# Phase twist, the absorptive 2D line shape and its projection

I derive the rephasing and non-rephasing two-dimensional (2D) spectra of a two-level transition, combine them into an absorptive peak, and show that the projection of this peak on the detection axis is the pump–probe spectrum.

## Premises and conventions

**Absorbers.** Identical, independent centres of number density $N$ sit in a transparent layer of thickness $L$ and refractive index $n$. Each has two states, $g$ and $e$, separated by $\hbar\omega_0$. The real transition dipole $\mu$ lies along the common polarisation of the fields and includes any local-field factor. I describe the density matrix by the coherence $\sigma=\rho_{eg}$ and the population difference $w=\rho_{gg}-\rho_{ee}$. Initially $\sigma=0$ and $w=1$.

**Bloch relaxation.** Between pulses,

$$\sigma(t)=\sigma(0)\,e^{-i\omega_0t-\gamma t},\qquad 1-w(t)=[1-w(0)]\,e^{-\kappa t},\tag{1}$$

with constant rates $\gamma=1/T_2$ and $\kappa=1/T_1$, and $\gamma\ge\kappa/2>0$.

**Pulses.** Three pulses arrive at $t_1=-T-\tau$, $t_2=-T$ and $t_3=0$. The coherence time is $\tau\ge0$, the waiting time is $T>0$, and the signal is emitted at $t>0$. Pulse $j$ has the field

$$E_j=\mathcal E_j(t-t_j)\,e^{-i\omega_L(t-t_j)+i\phi_j}+\text{c.c.},\qquad \phi_j=\mathbf k_j\cdot\mathbf r,$$

with a real envelope and the area $\theta_j=(2\mu/\hbar)\int\mathcal E_j\,dt$. I use the rotating-wave approximation and the impulsive limit: the pulses are instantaneous on the scale of $1/\gamma$ and of the inverse detunings. Each signal is taken at its lowest order in the areas.

**Detection.** The layer is optically thin, and the envelopes vary slowly in space. The beams are nearly collinear, so that the signals are phase matched, yet distinguishable by direction. The transform over the detection time is $\tilde f(\omega_3)=\int f(t)\,e^{i\omega_3t}\,dt$.

## 1. The action of one pulse

In a frame that rotates at $\omega_L$ and coincides with the laboratory frame at $t_j$, the dipole coupling is $-\mu\mathcal E_jG_j$, where

$$G_j=e^{i\phi_j}|e\rangle\langle g|+e^{-i\phi_j}|g\rangle\langle e|.$$

In the impulsive limit, detuning and relaxation do not act during the pulse. The coupling commutes with itself at different times and $G_j^2=1$, so the propagator is

$$U_j=e^{i\theta_jG_j/2}=\cos\frac{\theta_j}{2}+iG_j\sin\frac{\theta_j}{2}.$$

Multiplying out $U\rho U^\dagger$ and dropping the index, I get

$$\sigma'=\frac i2\,w\,e^{i\phi}\sin\theta+\sigma\cos^2\frac\theta2+\sigma^*e^{2i\phi}\sin^2\frac\theta2,\tag{2}$$

$$w'=w\cos\theta-2\sin\theta\;\mathrm{Im}\!\left(\sigma e^{-i\phi}\right).\tag{3}$$

At first order in its area, a pulse thus turns population difference into coherence and coherence into population difference.

## 2. What the detector records

The positive-frequency polarisation is $N\mu\sigma$. Let $\sigma_\Phi e^{i\Phi}$ be the part of $\sigma$ whose spatial phase $\Phi$ belongs to the detected direction. The slowly varying wave equation, integrated across the layer, gives the emitted field

$$E_s=\frac{i\omega_LN\mu L}{2n\varepsilon_0c}\,\sigma_\Phi .$$

This field interferes with pulse 3, or with a copy of it sent along the signal direction. In the impulsive limit that reference has the flat spectrum $\tilde E_3=\hbar\theta_3/2\mu$. At first order in $E_s$, the relative change of the spectral intensity $|\tilde E_3+\tilde E_s|^2$ is $2\,\mathrm{Re}(\tilde E_s/\tilde E_3)$, that is,

$$\frac{I-I_0}{I_0}=K\,\mathrm{Re}\,\tilde s(\omega_3),\qquad s=\frac{2i\sigma_\Phi}{\theta_3},\qquad K=\frac{\omega_LN\mu^2L}{n\varepsilon_0c\hbar}.\tag{4}$$

With a separate copy as the reference, multiplying its field by $e^{i\pi/2}$ while the three pulses stay fixed replaces $\mathrm{Re}\,\tilde s$ by $\mathrm{Im}\,\tilde s$ in Eq. (4), so the complex signal $s$ is accessible.

The transforms below all reduce to one integral. With the detuning $x=\omega-\omega_0$,

$$\int_0^\infty e^{(ix-\gamma)t}\,dt=\frac1{\gamma-ix}=A+iD,\qquad A=\frac{\gamma}{\gamma^2+x^2},\quad D=\frac{x}{\gamma^2+x^2}.\tag{5}$$

I call $A$ the absorptive and $D$ the dispersive Lorentzian. An index 1 or 3 means evaluation at $x_1=\omega_1-\omega_0$ or $x_3=\omega_3-\omega_0$.

If pulse 3 meets a spatially uniform population difference $w$, Eqs. (1) and (2) give $s=-w\,e^{-i\omega_0t-\gamma t}$ in its own direction. Hence

$$\frac{I-I_0}{I_0}=-KwA_3 .\tag{6}$$

Ground-state centres absorb, a positive signal means increased transmission, and the thin-layer premise reads $K/\gamma\ll1$.

## 3. The two third-order signals

I follow the term proportional to $\theta_1\theta_2\theta_3$. Pulse 1 creates the coherence $\tfrac i2\theta_1e^{i\phi_1}$, which evolves for the time $\tau$ according to Eq. (1). By Eq. (3), pulse 2 converts it into a population grating. After the waiting time this grating is

$$\delta w=-\theta_1\theta_2\,e^{-\gamma\tau}e^{-\kappa T}\cos(\omega_0\tau-\phi_1+\phi_2).$$

The last two terms of Eq. (2) are even in $\theta_3$, so the contribution linear in $\theta_3$ comes from the first:

$$\delta\sigma(t)=\frac i2\,\theta_3e^{i\phi_3}\,\delta w\;e^{-i\omega_0t-\gamma t}.$$

Writing the cosine as two exponentials splits this into two waves, with the phases $\Phi_R=-\phi_1+\phi_2+\phi_3$ and $\Phi_N=\phi_1-\phi_2+\phi_3$. Their signals are $Ks_R=BR_R$ and $Ks_N=BR_N$, where

$$B=\tfrac12K\theta_1\theta_2\,e^{-\kappa T},$$

$$R_R=e^{+i\omega_0\tau-\gamma\tau}\,e^{-i\omega_0t-\gamma t},\qquad R_N=e^{-i\omega_0\tau-\gamma\tau}\,e^{-i\omega_0t-\gamma t}.\tag{7}$$

In $R_R$ the phase gained during $\tau$ is undone at $t=\tau$, whatever the value of $\omega_0$: this is the rephasing signal. In the non-rephasing signal $R_N$ the two phases add. Both have the amplitude $B$ because they are the two halves of one cosine.

## 4. The phase twist

I choose opposite signs in the transforms over $\tau$, so that both peaks lie at $\omega_1=\omega_3=\omega_0$:

$$S_R=\int_0^\infty\!d\tau\int_0^\infty\!dt\;R_R\,e^{-i\omega_1\tau+i\omega_3t},\qquad S_N=\int_0^\infty\!d\tau\int_0^\infty\!dt\;R_N\,e^{+i\omega_1\tau+i\omega_3t}.$$

Each double integral factorises into Eq. (5) or its complex conjugate:

$$S_R=(A_1-iD_1)(A_3+iD_3),\qquad S_N=(A_1+iD_1)(A_3+iD_3).$$

The real parts are

$$\mathrm{Re}\,S_R=A_1A_3+D_1D_3,\qquad \mathrm{Re}\,S_N=A_1A_3-D_1D_3.\tag{8}$$

To see their shape I put $\chi=\arctan(x/\gamma)$, so that $A+iD=e^{i\chi}/\sqrt{\gamma^2+x^2}$. A cut through the rephasing peak at fixed $\omega_1$ is then

$$\mathrm{Re}\,S_R=\frac{A_3\cos\chi_1+D_3\sin\chi_1}{\sqrt{\gamma^2+x_1^2}}.$$

As $\omega_1$ crosses the resonance, $\chi_1$ runs from $-\pi/2$ to $\pi/2$, and the shape of the cut turns from $-D_3$ through $A_3$ to $+D_3$. This is the **phase twist**. A constant phase factor cannot remove it, because the mixing angle depends on $\omega_1$.

Since $\mathrm{Re}\,S_R$ has the sign of $\gamma^2+x_1x_3$, it has negative lobes where $x_1x_3<-\gamma^2$. With $q=\cos(\chi_3-\chi_1)$, their depth follows from

$$\gamma^2\,\mathrm{Re}\,S_R=q\cos\chi_1\cos\chi_3=\tfrac12q\,[\,q+\cos(\chi_1+\chi_3)\,]\ge\tfrac12\left(q^2-|q|\right)\ge-\tfrac18 .$$

The bound is reached at $x_3=-x_1=\pm\sqrt3\,\gamma$, so the lobes are one eighth as deep as the peak is high. The non-rephasing peak is the mirror image under $x_1\to-x_1$.

## 5. The absorptive sum

For real weights $a$ and $b$, Eq. (8) gives

$$\mathrm{Re}\,(aS_R+bS_N)=(a+b)A_1A_3+(a-b)D_1D_3 .$$

The dispersive product cancels throughout the plane if and only if $a=b$. I therefore define the absorptive spectrum as

$$\boxed{S_{\rm abs}(\omega_1,T,\omega_3)=B\,\mathrm{Re}\,(S_R+S_N)=2B\,A_1A_3 .}\tag{9}$$

It is positive everywhere, and each cut parallel to an axis is a Lorentzian of full width $2\gamma$ at half maximum. Along the diagonal $x_1=x_3=x$ it falls as $x^{-4}$, whereas $\mathrm{Re}\,S_R=1/(\gamma^2+x^2)$ falls as $x^{-2}$.

## 6. The projection

I join the two signals into one function on the whole $\tau$ axis. Let $F(\tau,\omega_3)$ be $\tilde R_N(\tau,\omega_3)$ for $\tau\ge0$ and $\tilde R_R(-\tau,\omega_3)$ for $\tau<0$. Substituting $\tau\to-\tau$ in $S_R$ turns the sum into a single Fourier integral:

$$S_R+S_N=\int_{-\infty}^{\infty}F(\tau,\omega_3)\,e^{i\omega_1\tau}\,d\tau,\qquad F=e^{-i\omega_0\tau-\gamma|\tau|}\,(A_3+iD_3).$$

The function $F$ is integrable, and it is continuous because $R_R$ and $R_N$ agree at $\tau=0$. Its transform $2A_1(A_3+iD_3)$ is integrable too. Fourier inversion therefore applies pointwise, and at $\tau=0$ it gives

$$\int_{-\infty}^{\infty}\frac{d\omega_1}{2\pi}\,(S_R+S_N)=F(0,\omega_3).$$

This is the **projection-slice theorem**: the projection along $\omega_1$ is the slice at zero coherence time. Taking the real part and multiplying by $B$, I find

$$\int_{-\infty}^{\infty}\frac{d\omega_1}{2\pi}\,S_{\rm abs}=B\,A_3 .\tag{10}$$

Direct integration of Eq. (9) over a window $|x_1|\le W$ gives $fBA_3$, with

$$f=\frac2\pi\arctan\frac W\gamma.\tag{11}$$

A finite window thus preserves the shape along $\omega_3$, and Eq. (10) is recovered as $W\to\infty$.

## 7. The pump–probe spectrum

I now calculate the pump–probe signal independently. A single pump of area $\theta_p$ and phase $\phi_p$ arrives at the time $-T$, and pulse 3 is the probe. By Eqs. (3) and (1), the probe meets the uniform population difference

$$w=1-(1-\cos\theta_p)\,e^{-\kappa T},$$

which is $1-\tfrac12\theta_p^2e^{-\kappa T}$ at second order. The coherence left by the pump enters Eq. (2) with the phases $\phi_p$ and $2\phi_3-\phi_p$, so it does not radiate along the probe. Subtracting Eq. (6) without the pump from Eq. (6) with it gives

$$\frac{\Delta I}{I_0}(T,\omega_3)=\tfrac12K\theta_p^2\,e^{-\kappa T}A_3 .\tag{12}$$

For $\theta_p^2=\theta_1\theta_2$ the prefactor is $B$. Comparison with Eq. (10) yields

$$\boxed{\int_{-\infty}^{\infty}\frac{d\omega_1}{2\pi}\,S_{\rm abs}(\omega_1,T,\omega_3)=\frac{\Delta I}{I_0}(T,\omega_3).}\tag{13}$$

For other pump areas the right side is multiplied by the constant $\theta_1\theta_2/\theta_p^2$. Equations (9) and (13) hold for independent two-level centres with Bloch relaxation in a thin layer, driven by weak impulsive pulses, with the same $T>0$ on both sides.

## 8. Numerical illustration

I take a model of two-level defect centres in a transparent semiconductor layer. All its parameters are assumed, and the results are the model's:

- transition energy $\hbar\omega_0$ = 2 eV and dipole $\mu$ = 1 D;
- relaxation times $T_2$ = 200 fs and $T_1$ = 1 ns;
- density $N$ = 10¹⁸ cm⁻³, thickness $L$ = 1000 nm and index $n$ = 2.5.

I set $\omega_L=\omega_0$, $T$ = 100 ps and $\theta_1=\theta_2=\theta_p$ = 0.2 rad.

The half width is $\hbar\gamma$ = 3.29 meV, and the unpumped layer absorbs the fraction $K/\gamma$ = 0.00966 at line centre. The rephasing minima lie on the antidiagonal, at detunings of ±5.70 meV. Equation (8) gives these values:

| $\hbar x_1$ (meV) | $\hbar x_3$ (meV) | $\gamma^2\,\mathrm{Re}\,S_R$ | $\gamma^2\,\mathrm{Re}\,S_N$ | Sum, $2\gamma^2A_1A_3$ |
|---|---|---|---|---|
| 0 | 0 | 1 | 1 | 2 |
| 6 | 6 | 0.231 | -0.124 | 0.107 |
| 6 | −6 | -0.124 | 0.231 | 0.107 |

At the two off-centre points the separate spectra have opposite signs and exchange their values, while the sum stays the same.

Adding the two signals with equal weights, as in Eq. (9), removes the phase twist along the whole cut through these points, which the figure shows for $\hbar x_1$ = 6 meV and $\hbar\gamma$ = 3.29 meV. The rephasing and non-rephasing cuts are skewed mirror images of each other, each with a negative lobe. Their dispersive parts cancel in the sum, leaving a positive Lorentzian centred at $x_3=0$ with the shape of the pump–probe spectrum.

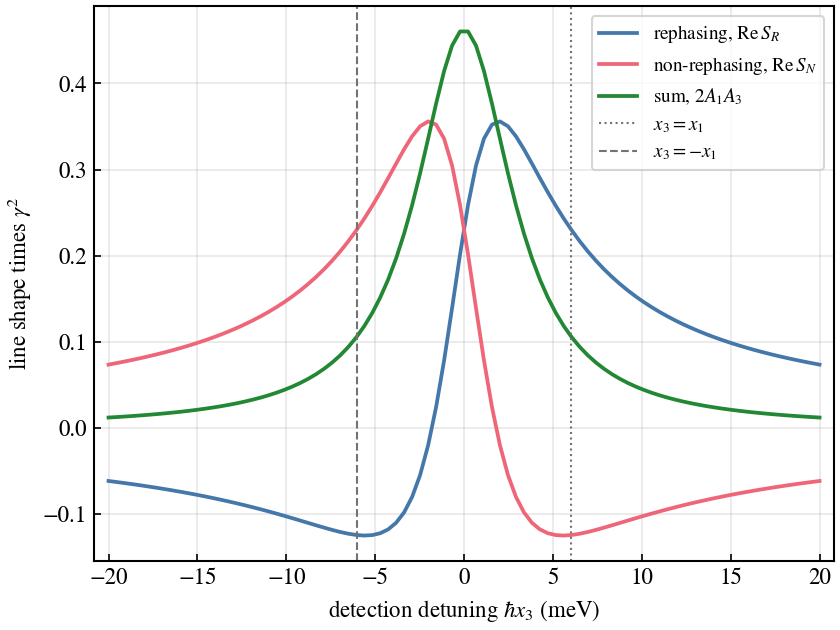

Integrating $S_{\rm abs}$ numerically over $\omega_1/2\pi$ gives 1.75 × 10⁻⁴ at $x_3=0$ and 4.04 × 10⁻⁵ at $\hbar x_3$ = 6 meV. The pump–probe formula, Eq. (12), gives $\Delta I/I_0$ = 1.75 × 10⁻⁴ and 4.04 × 10⁻⁵ at the same two frequencies. By Eq. (11), an excitation window with $\hbar W$ = 20 meV recovers 89.6 % of this signal at every detection frequency.